# Size effect in a metal wire: where do the perimeter rule and the boundary-limited free path come from?

**Question**

I have a round bond wire of diameter 50 µm in a chip package held at 4 K. My notes give two formulas for its resistivity $\rho$, relative to the value $\rho_0$ of the same metal in bulk, where the mean free path is $l$.

If the conductor is much thicker than $l$, with cross-section $A$ and perimeter $P$,

$$\frac{\rho}{\rho_0}=1+\frac{3}{16}(1-p)\frac{lP}{A}.$$

If a round wire has a diameter $D\ll l$, the effective free path is

$$\lambda=D\,\frac{1+p}{1-p}.$$

Here $p$ is the fraction of electrons that the surface reflects like a mirror. How do I derive both? I would like one derivation from the Boltzmann equation and a second one that does not solve it, so that each checks the factors of the other.

---

**Answer**

The first route solves the Boltzmann equation with a boundary condition at the surface. The second follows a random walk along the wire and never mentions the field inside it.

## The model

- The metal has free electrons of mass $m$, charge $-e$ and density $n$. They are degenerate, with Fermi speed $v$.
- Bulk collisions are elastic and isotropic. They occur at the rate $1/\tau=v/l$, and $l$ is the same in the wire as in bulk.
- The conductor runs along $z$ with a uniform, convex cross-section. The field is weak, constant and along $z$, and there is no magnetic field.
- At the surface a fraction $p<1$, independent of angle, is reflected specularly. The rest is re-emitted diffusely, with no memory of the direction of arrival.

The unit vector $\Omega$ is the direction of motion, $\theta$ its angle to the $z$ axis, and $\mathbf n$ the normal pointing into the metal. The effective free path is defined by $\lambda=l\rho_0/\rho$.

"Thick" means that the cross-section is scaled up at fixed shape while $l$ stays fixed, and that the first correction in $lP/A$ is kept. "Thin" means $D/l\to0$ at fixed $p$.

## Route 1: Boltzmann equation

### The equation along a ray

Write the distribution as $f_0+g$. To first order in the field $E$,

$$\mathbf v\cdot\nabla g-eEv_z\frac{\partial f_0}{\partial\varepsilon}=-\frac g\tau .$$

In bulk the gradient vanishes and $g_0=eE\tau v_z\,\partial f_0/\partial\varepsilon$. In the wire put $g=g_0\chi$. Dividing by $g_0/\tau$ gives

$$l\,\Omega\cdot\nabla\chi=1-\chi .$$

If $\chi_w$ is the value with which electrons leave the surface, then after a path $s$

$$\chi=1-(1-\chi_w)e^{-s/l}. \tag{1}$$

A mirror reflection keeps $v_z$, so it hands on the fraction $p$ of the arriving $\chi$. The diffuse part is emitted without any $z$ preference. It also carries no change of density, because $g$ is odd in $v_z$ and the arriving excess flux integrates to zero. The boundary condition is therefore

$$\chi_w=p\,\chi_{\text{arriving}} . \tag{2}$$

The current is the average of $v_z g$ over directions and over the section. Since $\chi=1$ must return the bulk conductivity $\sigma_0$,

$$\frac{\sigma}{\sigma_0}=\frac{3}{4\pi A}\int dA\int d\Omega\;\Omega_z^2\,\chi .$$

### From area to perimeter

For a fixed direction, sort the points of the section by the surface element $dq$ from which their ray came. A path element $ds$ projects onto the section with length $\sin\theta\,ds$. The strip of rays from $dq$ has the projected width $dq\,(\mathbf n\cdot\Omega)/\sin\theta$. The product is

$$dA=(\mathbf n\cdot\Omega)\,dq\,ds .$$

Let $L$ be the path from one surface contact to the next. Integrating (1) over $s$ from 0 to $L$ gives

$$\frac{\sigma}{\sigma_0}=1-\frac{3l}{4\pi A}\oint dq\int_{\mathbf n\cdot\Omega>0}d\Omega\,(\mathbf n\cdot\Omega)\,\Omega_z^2\,(1-\chi_w)\left(1-e^{-L/l}\right). \tag{3}$$

### Thick conductor

As the section is scaled up, $L/l\to\infty$ for almost every surface point and direction. By (1) the arriving $\chi$ tends to 1, and by (2) $\chi_w\to p$. The last two factors in (3) thus tend to $1-p$.

For the remaining integral let $\alpha$ be the angle to $\mathbf n$ and $\psi$ the azimuth about it, counted from the $z$ axis. Then $\Omega_z=\sin\alpha\cos\psi$ and

$$\int(\mathbf n\cdot\Omega)\Omega_z^2\,d\Omega=\int_0^{\pi/2}\cos\alpha\sin^3\alpha\,d\alpha\int_0^{2\pi}\cos^2\psi\,d\psi=\frac{\pi}{4}. \tag{4}$$

The contour integral contributes $P$, so

$$\frac{\sigma}{\sigma_0}=1-\frac{3}{16}(1-p)\frac{lP}{A}.$$

Its reciprocal, to the same first order, is the perimeter rule.

### Thin round wire

In a circular section every mirror reflection repeats the angle $\beta$ between the projected path and the normal. It also keeps $\theta$. Paths joined by mirror reflections therefore have the same length,

$$L=\frac{D\cos\beta}{\sin\theta}.$$

By rotational symmetry $\chi_w$ depends on $\theta$ and $\beta$ alone, so it is the same at each of these contacts. Equations (1) and (2) close to

$$\chi_w=p\left[1-(1-\chi_w)e^{-L/l}\right]\quad\Rightarrow\quad 1-\chi_w=\frac{1-p}{1-p\,e^{-L/l}} .$$

Insert this in (3) with $\mathbf n\cdot\Omega=\sin\theta\cos\beta$, $d\Omega=\sin\theta\,d\theta\,d\beta$ and $P/A=4/D$:

$$\frac{\sigma}{\sigma_0}=1-\frac{3(1-p)l}{\pi D}\int_0^{\pi}\!d\theta\int_{-\pi/2}^{\pi/2}\!d\beta\,\sin^2\theta\cos^2\theta\cos\beta\;G\!\left(\frac Ll\right),\qquad G(x)=\frac{1-e^{-x}}{1-p\,e^{-x}} . \tag{5}$$

For small $x$,

$$G(x)=\frac{x}{1-p}-\frac{(1+p)\,x^2}{2(1-p)^2}+\dots$$

The linear term contributes to (5)

$$-\frac{3}{\pi}\int_0^\pi\sin\theta\cos^2\theta\,d\theta\int_{-\pi/2}^{\pi/2}\cos^2\beta\,d\beta=-\frac3\pi\cdot\frac23\cdot\frac\pi2=-1,$$

which cancels the leading 1. The quadratic term is what remains:

$$\frac{\sigma}{\sigma_0}\to\frac{3(1+p)}{2\pi(1-p)}\,\frac Dl\int_0^\pi\cos^2\theta\,d\theta\int_{-\pi/2}^{\pi/2}\cos^3\beta\,d\beta=\frac{1+p}{1-p}\,\frac Dl .$$

Rays nearly parallel to the axis have large $L/l$ even in a thin wire, so the expansion needs a justification. For all $x\ge0$ the difference between $G$ and its linear term is bounded by a constant times $x^2$. The integral of $x^2$ with the weight in (5) converges, so the limit may be taken under the integral sign. Multiplying by $l$ gives $\lambda=D(1+p)/(1-p)$.

## Route 2: random walk along the wire

### From conductivity to displacements

The Einstein relation for a degenerate electron gas in linear response is $\sigma=e^2N_FK$. Here $N_F$ is the density of states per volume at the Fermi level, and $K=\tfrac12\langle\Delta z^2\rangle/t$ at long times is the diffusion coefficient along $z$ without a field. Since $N_F$ is the same in wire and bulk, $\sigma/\sigma_0=K/K_0$.

Cut the path of an electron into segments at each *randomising event*, which is either a bulk collision or a diffuse reflection. Mirror reflections keep $v_z$, so a segment of path length $s$ advances the electron by $s\,\Omega_z$. After each event $+z$ and $-z$ are equally likely, whatever happened before. Displacements of different segments are therefore uncorrelated, and their mean squares add:

$$K=\frac{v\,\langle (s\,\Omega_z)^2\rangle}{2\,\langle s\rangle}. \tag{6}$$

With bulk collisions alone, $s$ has the probability density $e^{-s/l}/l$. Then $\langle s\rangle=l$, $\langle s^2\rangle=2l^2$ and $\langle\Omega_z^2\rangle=1/3$, so $K_0=vl/3$.

### Thick conductor

Start from a conductor with perfect mirrors, $p=1$. Its segments are those of the bulk and $K=K_0$. Now let a fraction $1-p$ of the surface hits be diffuse, and ask what one such hit changes.

Let the electron have travelled a path $h$ since its last bulk collision. With a mirror it would go on for a further path $X$ before the next one, and the segment would contribute $(h+X)^2\Omega_z^2$. With a diffuse reflection the old segment ends at $h$, and a new one of length $Y$ starts in a new direction $\Omega'$. The contribution becomes $h^2\Omega_z^2+Y^2\Omega_z'^2$.

In the thick limit the share of hits with another surface contact between the same two bulk collisions tends to zero. Hence $h$, $X$ and $Y$ are independent, each with density $e^{-s/l}/l$. Arriving and diffusely leaving electrons both have directions weighted with $|\mathbf n\cdot\Omega|$. Normalising (4) by $\int(\mathbf n\cdot\Omega)\,d\Omega=\pi$ gives $\langle\Omega_z^2\rangle=\langle\Omega_z'^2\rangle=1/4$. The mean change per diffuse hit is

$$\frac14\left(\langle Y^2\rangle-\langle 2hX+X^2\rangle\right)=\frac14\left(2l^2-4l^2\right)=-\frac{l^2}{2}.$$

The loss of the old segment's continuation counts twice as much as the gain from the new segment.

An electron spread evenly over the section hits the surface at the rate $(v/4)(P/A)$, because an isotropic gas of unit density sends $v/4$ particles per unit area and time to a wall. Half the rate of growth of the mean square displacement is then

$$K=\frac{vl}{3}-\frac12(1-p)\,\frac{v}{4}\,\frac{P}{A}\,\frac{l^2}{2},$$

and therefore

$$\frac{K}{K_0}=1-\frac{3}{16}(1-p)\frac{lP}{A}.$$

This is the perimeter rule again.

### Thin round wire

Now take the randomising events to be diffuse reflections. The emission probability is $(\mathbf n\cdot\Omega)\,d\Omega/\pi=\sin^2\theta\cos\beta\,d\theta\,d\beta/\pi$. One crossing of the wire has path $L=D\cos\beta/\sin\theta$ and advance $\zeta=L\cos\theta$. Their averages are

$$\langle L\rangle=\frac D\pi\int_0^\pi\sin\theta\,d\theta\int_{-\pi/2}^{\pi/2}\cos^2\beta\,d\beta=D,$$

$$\langle\zeta^2\rangle=\frac{D^2}{\pi}\int_0^\pi\cos^2\theta\,d\theta\int_{-\pi/2}^{\pi/2}\cos^3\beta\,d\beta=\frac{2}{3}\,D^2.$$

A segment consists of $N$ equal crossings, joined by $N-1$ mirror reflections and ended by a diffuse one. Its probability is $(1-p)p^{N-1}$, independent of the direction, so

$$\langle N\rangle=\frac1{1-p},\qquad \langle N^2\rangle=\frac{1+p}{(1-p)^2}.$$

Equation (6) gives

$$K=\frac{v\,\langle N^2\rangle\langle\zeta^2\rangle}{2\langle N\rangle\langle L\rangle}=\frac{vD}{3}\,\frac{1+p}{1-p}.$$

Comparison with $K=v\lambda/3$ yields $\lambda=D(1+p)/(1-p)$.

Bulk collisions drop out in the limit. They occur at the rate $v/l$. A segment that starts at one has an isotropic direction and a mean square advance of order $D^2\int\cot^2\theta\sin\theta\,d\theta$. This grows as $D^2\ln(l/D)$ when cut off at $\theta\sim D/l$. Relative to $vD$, the contribution is of order $(D/l)\ln(l/D)$, which tends to zero.

## Shapes, and your wire

The perimeter rule needs the ratio $P/A$ alone:

| Conductor | $P/A$ | $\rho/\rho_0-1$ |
|---|---|---|
| Film, thickness $d$, width $\gg d$ | $2/d$ | $\tfrac38(1-p)\,l/d$ |
| Round wire, diameter $D$ | $4/D$ | $\tfrac34(1-p)\,l/D$ |
| On-chip line, width $w$, height $b$ | $2/w+2/b$ | $\tfrac38(1-p)\,l\,(1/w+1/b)$ |

For numbers I take a model metal with an assumed $p$ of 0.2. Temperature does not appear explicitly in the formulas, so the state of the metal at 4 K is represented by $p$ and an assumed $l$.

- **Less pure model wire, assumed $l$ of 5 µm.** The perimeter rule gives $\rho/\rho_0$ = 1.060. Numerical integration of (5) gives 1.064.
- **Very pure model wire, assumed $l$ of 1 mm.** The thin-wire formula gives $\lambda$ = 75.0 µm and $\rho/\rho_0$ = 13.3. Integration of (5) gives $\lambda$ = 66.1 µm and $\rho/\rho_0$ = 15.1. At this ratio of $l$ to $D$ the limiting formula therefore overestimates $\lambda$.

The effective free path from (5) follows the perimeter rule while $l$ is much shorter than the diameter, then bends over and approaches the thin-wire limit from below. Used beyond its range, the perimeter rule also levels off, but at too high a value. The curves show $\lambda$ against $l$ for a round wire with $D$ = 50 µm and $p$ = 0.2.

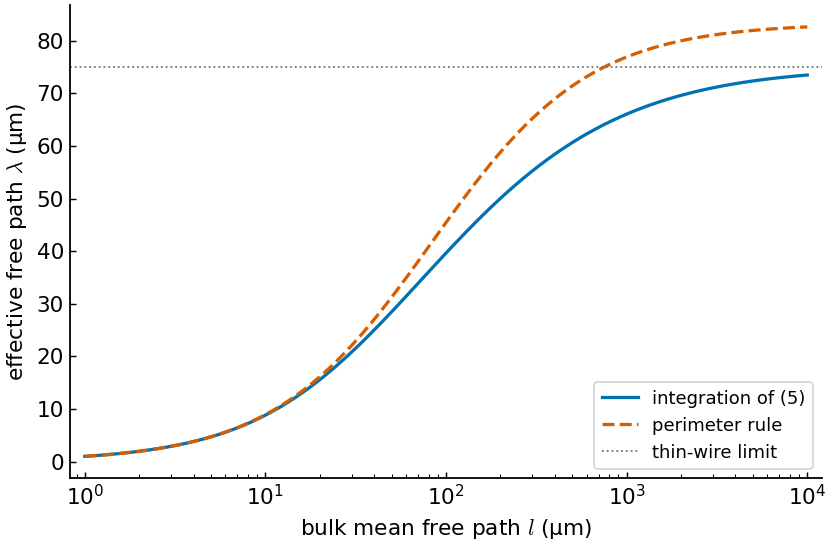

## What each route assumes

**Both routes** use the model stated at the start: a spherical Fermi surface, isotropic bulk scattering with one $l$, a specular fraction independent of angle, and linear response. The perimeter rule holds for the convex sections considered, to first order in $lP/A$. The thin-wire result uses the circle, where crossings joined by mirror reflections are equal, and $p<1$.

**Route 1** assumes

- a steady distribution that obeys the Boltzmann equation in the relaxation-time form;
- a longitudinal field that is uniform over the section;
- a diffusely emitted part that carries no deviation from equilibrium, which is condition (2).

**Route 2** assumes

- the Einstein relation, hence electrons near equilibrium whose diffusion without a field fixes their response to it;
- independent electrons whose bulk collisions have no memory, which gives the exponential path lengths;
- a uniform, isotropic distribution that the surface leaves unchanged, which requires diffuse emission weighted with $\mathbf n\cdot\Omega$.

In Route 1 the factor $3/16$ comes from a deficit of current that decays away from the surface. In Route 2 it comes from long segments cut in two. The factor $(1+p)/(1-p)$ is a second-order expansion coefficient in Route 1 and the ratio $\langle N^2\rangle/\langle N\rangle$ in Route 2.